\section*{Film stress and the HCl window for TiB$_2$ without free Ti}

A compound MX$_b$ grown from a chloride MCl$_n$ and hydrogen can have a range of HCl pressures in which it deposits while the free metal M cannot. This page derives that window, locates the assumption that the compound is unstressed, and computes the correction for a strained TiB$_2$ film grown from TiCl$_4$.

\subsection*{The window and where the assumption enters}

The temperature $T$ is uniform, the gases are ideal, and partial pressures are in units of the standard pressure. The pressures of MCl$_n$ and H$_2$ at the surface are fixed. A separate source fixes the activity $a_X$, referred to pure X. The solids considered are pure, unstressed M and stoichiometric MX$_b$. Surface energies and the work of the gas pressure on the solids are omitted.

Let $K$ be the equilibrium constant of
\begin{equation}
\mathrm{MCl}_n+\tfrac{n}{2}\,\mathrm{H_2}\rightleftharpoons \mathrm{M(s)}+n\,\mathrm{HCl}.
\end{equation}
The gas then imposes the metal activity
\begin{equation}
a_M=\frac{K\,p_{\mathrm{MCl}_n}\,p_{\mathrm{H_2}}^{n/2}}{p_{\mathrm{HCl}}^{n}}
=\left(\frac{p_M}{p_{\mathrm{HCl}}}\right)^{n},
\label{eq:aM}
\end{equation}
where the second form defines $p_M$. Free metal can deposit when $a_M>1$, so $p_M$ is its upper HCl limit.

Let $\Delta G_f$ be the standard Gibbs energy of $\mathrm{M}+b\,\mathrm{X}\to\mathrm{MX}_b$ per mole of formula units, and let the chemical potential of the deposited compound exceed its standard value $\mu^\circ$ by $g$. With $R$ the gas constant, the change in free energy per mole deposited is
\begin{equation}
\Delta G=\Delta G_f+g-RT\ln\!\left(a_M\,a_X^{b}\right).
\end{equation}
By Eq.~\eqref{eq:aM}, $\Delta G$ increases with the HCl pressure. It crosses zero at the compound's upper limit $p_C$, given by
\begin{equation}
W\equiv\frac{p_C}{p_M}=a_X^{b/n}\exp\!\left(-\frac{\Delta G_f+g}{nRT}\right).
\label{eq:W}
\end{equation}
Both $K$ and the fixed pressures have cancelled. If $W>1$, the compound can deposit and free M cannot for $p_M<p_{\mathrm{HCl}}<p_C$.

The assumption of an unstressed compound enters here, as $g=0$. It gives
\begin{equation}
W_0=a_X^{b/n}\exp\!\left(-\frac{\Delta G_f}{nRT}\right).
\label{eq:W0}
\end{equation}

\subsection*{Dropping the assumption}

Take a flat, linearly elastic, hexagonal film with its $c$ axis (direction 3) normal to a rigid substrate. The substrate imposes equal in-plane strains $\varepsilon_1=\varepsilon_2=\varepsilon$, positive in tension and measured from the unstressed crystal at $T$. Each new layer continues the strained lattice without relaxing, and there is no shear. With stiffnesses $C_{ij}$ in Voigt notation, the elastic free energy per unstrained volume is
\begin{equation}
w=(C_{11}+C_{12})\,\varepsilon^2+2C_{13}\,\varepsilon\,\varepsilon_3+\tfrac12 C_{33}\,\varepsilon_3^2 .
\end{equation}
The growth surface carries no traction, so $\partial w/\partial\varepsilon_3=0$ and $\varepsilon_3=-2C_{13}\varepsilon/C_{33}$. The energy density and the in-plane stress $\sigma$ become
\begin{equation}
w=Y\varepsilon^2,\qquad \sigma=Y\varepsilon,\qquad
Y=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
\end{equation}

A film of $N$ moles with unstrained molar volume $V_m$ has the Helmholtz energy $N(\mu^\circ+V_m w)$. Adding a layer leaves the strain of the earlier layers unchanged, and neither the rigid substrate nor the traction-free surface does work. The chemical potential is therefore the derivative of this energy with respect to $N$, which gives
\begin{equation}
g=V_m Y\varepsilon^2=\frac{V_m\sigma^2}{Y}.
\end{equation}
Inserting this in Eq.~\eqref{eq:W} yields
\begin{equation}
W=W_0\,e^{-\delta},\qquad \delta=\frac{V_mY\varepsilon^2}{nRT}.
\label{eq:corr}
\end{equation}
The first correction is thus $(W-W_0)/W_0\simeq-\delta$, of second order in the strain. For $Y>0$, tension and compression of equal magnitude narrow the window equally. The narrowing comes from a fall in $p_C$, since the limit $p_M$ of the unstressed metal does not contain $g$.

Equation~\eqref{eq:W} also shows that the window is open when
\begin{equation}
a_X>\exp\!\left(\frac{\Delta G_f+g}{bRT}\right).
\end{equation}
Strain raises this threshold by the factor $\exp[g/(bRT)]$. Multiplying $a_X$ by the same factor restores $W$ to its unstressed value.

\subsection*{Size of the correction for TiB$_2$}

Here $n=4$ and $b=2$, and we take $T=1200$~K and a boron activity of 0.01. The compiled lattice constants are $a=3.029$~\AA{} and $c=3.229$~\AA{} (293~K; Munro 2000). The AlB$_2$-type cell holds one formula unit, so with Avogadro's constant $N_A$,
\begin{equation}
V_m=\tfrac{\sqrt3}{2}\,N_A\,a^2c=15.5\ \mathrm{cm^3/mol}.
\end{equation}
The compiled stiffnesses $C_{11}=660$, $C_{12}=48$, $C_{13}=93$ and $C_{33}=432$~GPa (temperature not stated; Liu 2023) give $Y=668$~GPa. Our model assumes that $V_m$ and $Y$ keep these values at $T$. For three assumed strains, Eq.~\eqref{eq:corr} gives the following model results, which are independent of $\Delta G_f$ and of the boron activity.

\begin{center}
\begin{tabular}{cccc}
\hline
$|\varepsilon|$ (\%) & $|\sigma|$ (GPa) & $g$ (kJ/mol) & $1-W/W_0$ (\%) \\
\hline
0.2 & 1.34 & 0.0413 & 0.103 \\
0.5 & 3.34 & 0.258 & 0.644 \\
1 & 6.68 & 1.03 & 2.55 \\
\hline
\end{tabular}
\end{center}

To obtain the window itself, assume the round model value $\Delta G_f=-300$~kJ/mol. Equation~\eqref{eq:W0} gives $W_0=183.9$, and the middle strain lowers this to $W=182.7$. Raising the boron activity by 1.30\,\% makes up the loss. In this model a stress of 3.34~GPa lowers the HCl limit of TiB$_2$ by less than one percent, because the stored energy of 0.258~kJ/mol is measured against $nRT=39.9$~kJ/mol.

The narrowing $1-W/W_0$ rises almost as a parabola on both sides of zero strain, equally in tension and compression, as the plot against $\varepsilon$ shows for $T=1200$~K and fixed $V_m$ and $Y$. The first correction $\delta$ nearly coincides with the full result $1-e^{-\delta}$: even at the largest tabulated strain, $|\varepsilon|=1$\,\%, it gives 2.59\,\% against 2.55\,\%.

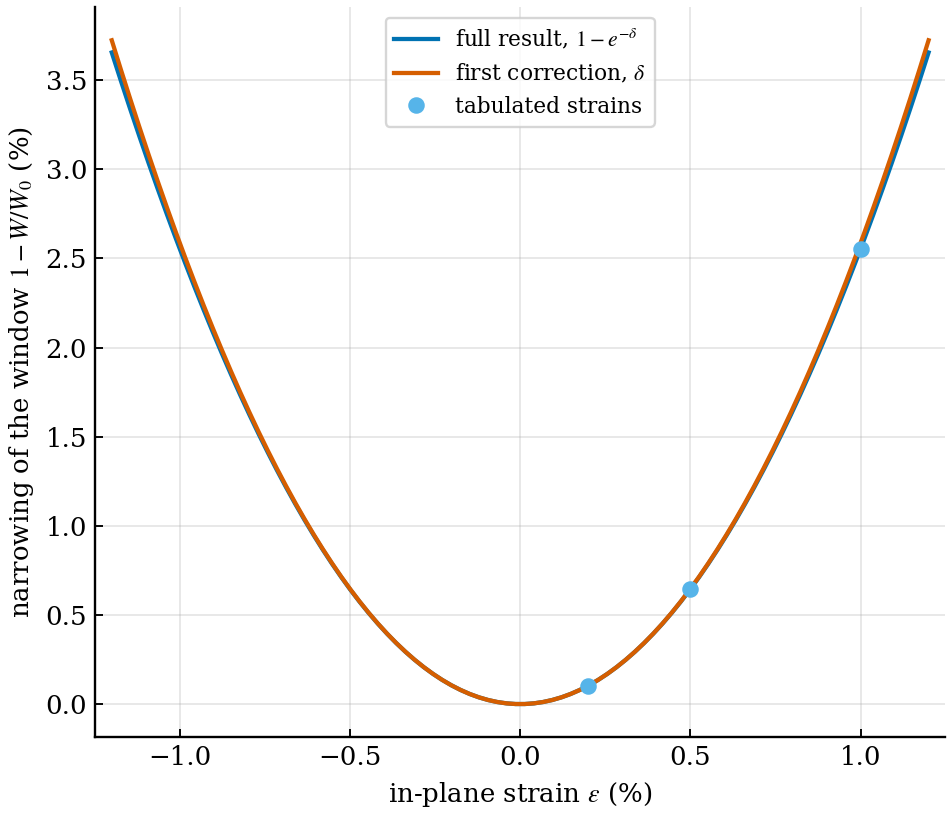

